# Phonons of a gated Wigner crystal: response to five changes

## Question

Electrons of sheet density $n$ = 2.0 × 10⁹ cm⁻² form a triangular crystal at the interface between silicon and the gate oxide of a MOSFET. The relative permittivity of silicon is $\kappa_s$ = 11.7 (compiled value for 300 K, Ioffe Institute), taken as independent of temperature and frequency. The assumed parameters are an isotropic mass $m$ = 0.2 $m_e$, an oxide permittivity $\kappa_{ox}$ = 4 and an oxide thickness $d$ = 400 nm, so the device numbers below belong to this model.

Treat the sheet as infinitely thin, the silicon as an insulator and the gate as a perfect conductor. The vibrations are harmonic, without exchange, disorder or retardation. The symbol $e^2$ denotes the squared elementary charge divided by $4\pi\varepsilon_0$.

Predict, first by reasoning and then by calculation, how the long-wave phonons respond to each separate change:

- (a) the density is doubled;
- (b) the mass is doubled;
- (c) the oxide permittivity is doubled;
- (d) the oxide thickness is halved;
- (e) the lattice is made square at the same density.

In (a) to (c), include the zero-point energy per electron, $E_{zp}$. This energy, the Madelung energy per electron $E_M$ and part (e) refer to the ungated limit $d\to\infty$ with a uniform neutralising background.

## Solution

### Results common to all parts

**Interaction.** A charge wave of wavenumber $q$ at $z=0$ produces a potential proportional to $e^{-q|z|}$ in the silicon and to $\sinh q(d-z)$ in the oxide. Gauss's law at the interface gives

$$V(q)=\frac{4\pi e^2}{q(\kappa_s+\kappa_{ox}\coth qd)}.\tag{1}$$

For $d\to\infty$ this becomes $V_0=2\pi e^2/\kappa q$, the transform of $v(r)=e^2/\kappa r$, with $\kappa=(\kappa_s+\kappa_{ox})/2$.

**Ungated lattice sums.** Following Ewald, split $v$ into $v_s(r)=v(r)\,\mathrm{erfc}(\sqrt{\pi n}\,r)$ and a remainder with transform $V_l(k)=V_0(k)\,\mathrm{erfc}[k/(2\sqrt{\pi n})]$. The reciprocal vectors $\mathbf G$ are the lattice vectors $\mathbf R$ rotated by a right angle and scaled by $2\pi n$, so the direct and reciprocal energy sums are equal. The self-interaction and the background each contribute $-e^2\sqrt n/\kappa$. Hence

$$E_M=\sum_{\mathbf R\ne0}v_s(R)-\frac{2e^2\sqrt n}{\kappa}=-\alpha\frac{e^2\sqrt n}{\kappa},\tag{2}$$

with $\alpha$ = 1.96052 for the triangular lattice. The squared frequencies are the eigenvalues of

$$D_{ab}=\frac1m\sum_{\mathbf R\ne0}(1-\cos\mathbf q\cdot\mathbf R)\,\partial_a\partial_bv_s+\frac nm\sum_{\mathbf G}\left[k_ak_bV_l(k)-G_aG_bV_l(G)\right],\tag{3}$$

where $\mathbf k=\mathbf q+\mathbf G$ and the subtracted term is zero at $\mathbf G=0$.

**Transverse branch.** Stretch the crystal by $e^{\epsilon}$ along one axis and by $e^{-\epsilon}$ along the other, which leaves the background unchanged. For a vector at angle $\theta$ to the first axis, $1/R$ is multiplied by

$$1-\epsilon\cos2\theta+\epsilon^2\left(\tfrac32\cos^22\theta-1\right)+O(\epsilon^3).$$

Over each sixfold shell, as over the background, $\cos2\theta$ averages to $0$ and $\cos^22\theta$ to $1/2$. Thus $\delta E_M=-\epsilon^2E_M/4$. Equating $n\,\delta E_M$ to the elastic energy density $2\mu\epsilon^2$ gives the shear modulus $\mu$ and, for $q\ll\sqrt n$,

$$\omega_T=c_tq,\qquad nmc_t^2=\mu=-\frac n8E_M=\frac\alpha8\,\frac{e^2n^{3/2}}{\kappa},\tag{4}$$

with $\alpha/8$ = 0.24506.

**Longitudinal branch.** The neutral crystal has energy density $nE_M\propto n^{3/2}$, so its compression modulus is $K=\tfrac34nE_M=-6\mu$. A longitudinal wave feels $K+\mu=-5\mu$ together with the field of its own charge:

$$\omega_L^2=\frac{nq^2V_0(q)}{m}-5c_t^2q^2.\tag{5}$$

As $q\to0$, $\omega_L$ approaches $\omega_p$, where $\omega_p^2=2\pi ne^2q/\kappa m$.

**Gate.** The difference $\Delta V=V-V_0$ adds to (3) a reciprocal sum with $\Delta V$ in place of $V_l$. Its $\mathbf G=0$ term is longitudinal and turns $V_0$ into $V$ in (5). By (1), $\Delta V(k)\propto V_0(k)e^{-2kd}$ for $kd\gg1$, so for $q\to0$ the other terms fall off exponentially with $x$, where $x=2G_1d$ and $G_1=2\pi(2n/\sqrt3)^{1/2}$ is the shortest reciprocal length. They are dropped under the premise $x\gg1$, and their effect on shear is evaluated in (d). For $qd\ll\kappa_{ox}/\kappa_s<1$, equation (1) tends to $4\pi e^2d/\kappa_{ox}$ and the branch becomes linear:

$$\omega_L=c_Lq,\qquad c_L^2=c_0^2-5c_t^2,\qquad c_0^2=\frac{4\pi ne^2d}{\kappa_{ox}m}.\tag{6}$$

**Zero-point energy.** The frequencies from (3) scale with $\omega_0=(e^2n^{3/2}/\kappa m)^{1/2}$. Average them over the points $\mathbf q=(i\mathbf b_1+j\mathbf b_2)/9$, with $0\le i,j\le8$ and $i-j$ not divisible by 3, where the primitive reciprocal vectors enclose the angle $\pi/3$. This gives $\langle\omega_L+\omega_T\rangle$ = 3.85 $\omega_0$, and therefore

$$E_{zp}=\frac\hbar2\langle\omega_L+\omega_T\rangle=\frac{C}{r_s^{3/2}}\,\mathrm{Ry}^*,\qquad C=\frac{\langle\omega_L+\omega_T\rangle}{\pi^{3/4}\omega_0},\tag{7}$$

with $C$ = 1.63. Here $a^*=\kappa\hbar^2/me^2$, $r_s=1/(a^*\sqrt{\pi n})$ and $\mathrm{Ry}^*=e^2/2\kappa a^*$.

**Starting values.** The model has $\kappa$ = 7.85, $r_s$ = 60.7 and $x$ = 24.2. The speeds are $c_t$ = 13.3 km/s and $c_L$ = 176 km/s, with $\eta\equiv5c_t^2/c_0^2$ = 0.0278. The energies are $E_M$ = −1.61 meV and $E_{zp}$ = 0.152 meV.

### (a) Density doubled

*Reasoning.* Closer electrons repel more strongly, so both branches stiffen. At fixed $q$, $\omega_p$ and $c_0$ grow as $n^{1/2}$. The energy $mc_t^2$ follows the Coulomb energy of neighbours, so $c_t\propto n^{1/4}$, while $E_{zp}\propto\omega_0\propto n^{3/4}$. The negative term in (6) grows more slowly than $c_0^2$, so $c_L$ rises by more than $\sqrt2$.

*Calculation.* The speed $c_t$ rises to 15.8 km/s. The speed $c_L$ is multiplied by $[(2-\sqrt2\,\eta)/(1-\eta)]^{1/2}$ = 1.420, against $\sqrt2$ = 1.414. The zero-point energy rises to 0.256 meV. Since $|E_M|\propto n^{1/2}$, the ratio $E_{zp}/|E_M|$ grows from 0.0945 to 0.112.

### (b) Mass doubled

*Reasoning.* The forces are electrostatic, so $E_M$ and $\mu$ stay fixed. The inertia doubles, and every frequency falls by the factor $1/\sqrt2$.

*Calculation.* The speeds become $c_t$ = 9.40 km/s and $c_L$ = 124 km/s. In (7) both $r_s$ and $\mathrm{Ry}^*$ double, which gives the factor $2\cdot2^{-3/2}=1/\sqrt2$ and $E_{zp}$ = 0.108 meV.

### (c) Oxide permittivity doubled

*Reasoning.* Stronger screening softens both branches, but unequally. The quantities $\omega_p$, $c_t$ and $E_{zp}$ depend on the mean permittivity $\kappa$, which less than doubles because the silicon is unchanged. The speed $c_0$ depends on $\kappa_{ox}$ and falls by the full factor $1/\sqrt2$. The negative term in (6) shrinks less than $c_0^2$, so $c_L$ falls further still.

*Calculation.* The mean permittivity becomes $\kappa'$ = 9.85. This multiplies $\omega_p$, $c_t$ and $E_{zp}$ by $(\kappa/\kappa')^{1/2}$ = 0.893, giving $c_t$ = 11.9 km/s and $E_{zp}$ = 0.136 meV. The factor for $c_L$ is $[(\tfrac12-\eta\kappa/\kappa')/(1-\eta)]^{1/2}$ = 0.701, against $1/\sqrt2$ = 0.707.

### (d) Oxide thickness halved

*Reasoning.* The gate capacitance doubles, as in (c), so $c_0$ falls by the factor $1/\sqrt2$. The negative term in (6) now stays fixed, so $c_L$ falls more than in (c). A shear wave carries no long-wave charge and couples to the gate through the periodic part of the charge density. The image charges oppose the direct repulsion, so $c_t$ should fall by an exponentially small amount.

*Calculation.* The factor for $c_L$ is $[(\tfrac12-\eta)/(1-\eta)]^{1/2}$ = 0.697. For shear, expand the gate's reciprocal sum to order $q^2$ and average over each shell:

$$\delta\mu=\frac{n^2}{16}\sum_{\mathbf G\ne0}\left[G^2\Delta V''(G)+3G\,\Delta V'(G)\right].$$

For $kd\gg1$, equation (1) gives $\Delta V\simeq-(\kappa_{ox}/\kappa)V_0(k)e^{-2kd}$. The six shortest vectors then yield

$$\delta\mu\simeq-\frac38n^2\,\frac{\kappa_{ox}}{\kappa}\,V_0(G_1)\,(x^2-x-1)\,e^{-x}.$$

Halving $d$ takes $\delta\mu/\mu$ from −1.3 × 10⁻⁸ to −5.5 × 10⁻⁴. Thus $c_t$ falls by 0.027 %, while $c_L$ falls by 30.3 %.

Changes (b), (c) and (d) lower $\omega_L$ by nearly the same factor only at the longest wavelengths, as the plot of this factor against $q$ shows; it follows from (5) with $V$ in place of $V_0$, all other parameters keeping their starting values. Doubling the mass gives $1/\sqrt2$ at every $q$, whereas the curves for (c) and (d) start just below it, at 0.701 and 0.697. They rise well above it as $q$ approaches $\kappa_{ox}/\kappa_sd$ = 8500 cm⁻¹, where the unchanged silicon term in (1) becomes comparable to the oxide term.

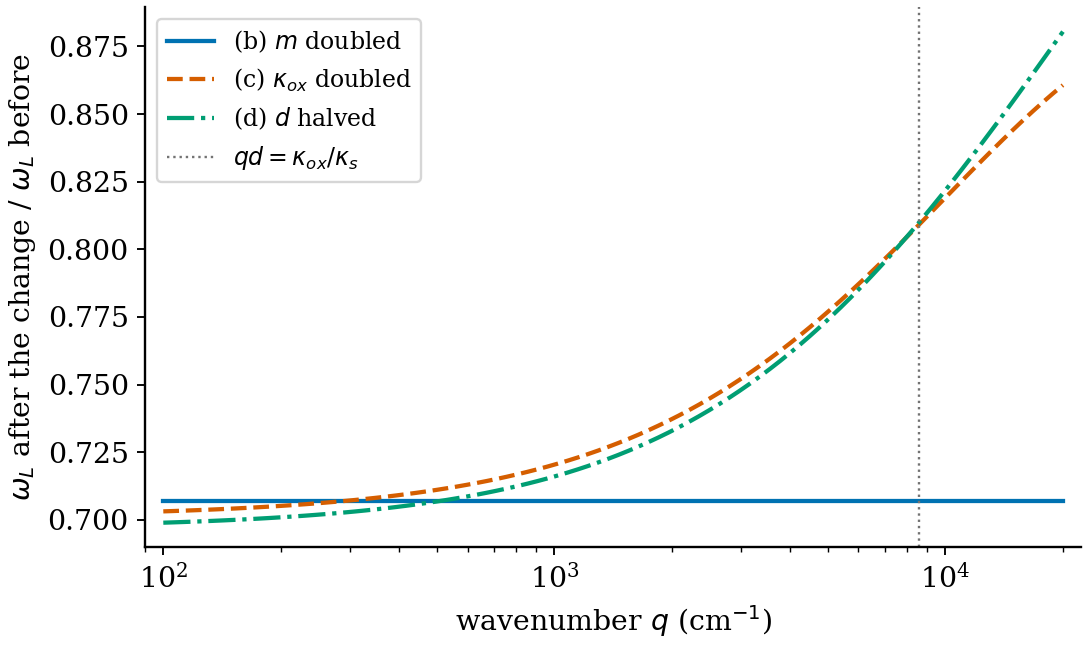

### (e) Square lattice

*Reasoning.* The leading frequency $\omega_p$ depends on the density and not on the arrangement, so it is unchanged. Fourfold symmetry does not fix the average of $\cos^22\theta$, so (4) must be replaced. A transverse wave along a lattice axis slides rows past one another. Each electron starts directly opposite those of the adjacent rows, where its interaction energy with those rows is at a maximum with respect to sliding. Sliding lowers the energy, so the shear modulus should be negative.

*Calculation.* Let $a=n^{-1/2}$. By Poisson summation, an electron at distance $y$ from a row, displaced by $s$ along it, has the periodic energy

$$\frac{4e^2}{\kappa a}\sum_{l\ge1}K_0(2\pi ly/a)\cos(2\pi ls/a),$$

where $K_0$ is the modified Bessel function. Under a simple shear $\gamma$, row $p$ has $y=pa$ and $s=\gamma pa$. Count each pair of rows once and equate the change in energy density to $\mu_{sq}\gamma^2/2$:

$$\mu_{sq}=-\frac{4e^2n^{3/2}}{\kappa}\sum_{l,p\ge1}(2\pi lp)^2K_0(2\pi lp).$$

Since $K_0>0$, the modulus is negative. Its value is −0.146 $e^2n^{3/2}/\kappa$.

Equation (2) gives $\alpha$ = 1.95013 for the square lattice, a binding weaker by 0.53 %. The shear branch along a lattice axis has $\omega_T^2=\mu_{sq}q^2/nm<0$, so its frequency is imaginary. The square lattice is unstable: such a wave grows at the rate 0.773 $c_tq$, where $c_t$ is the shear speed of the triangular crystal.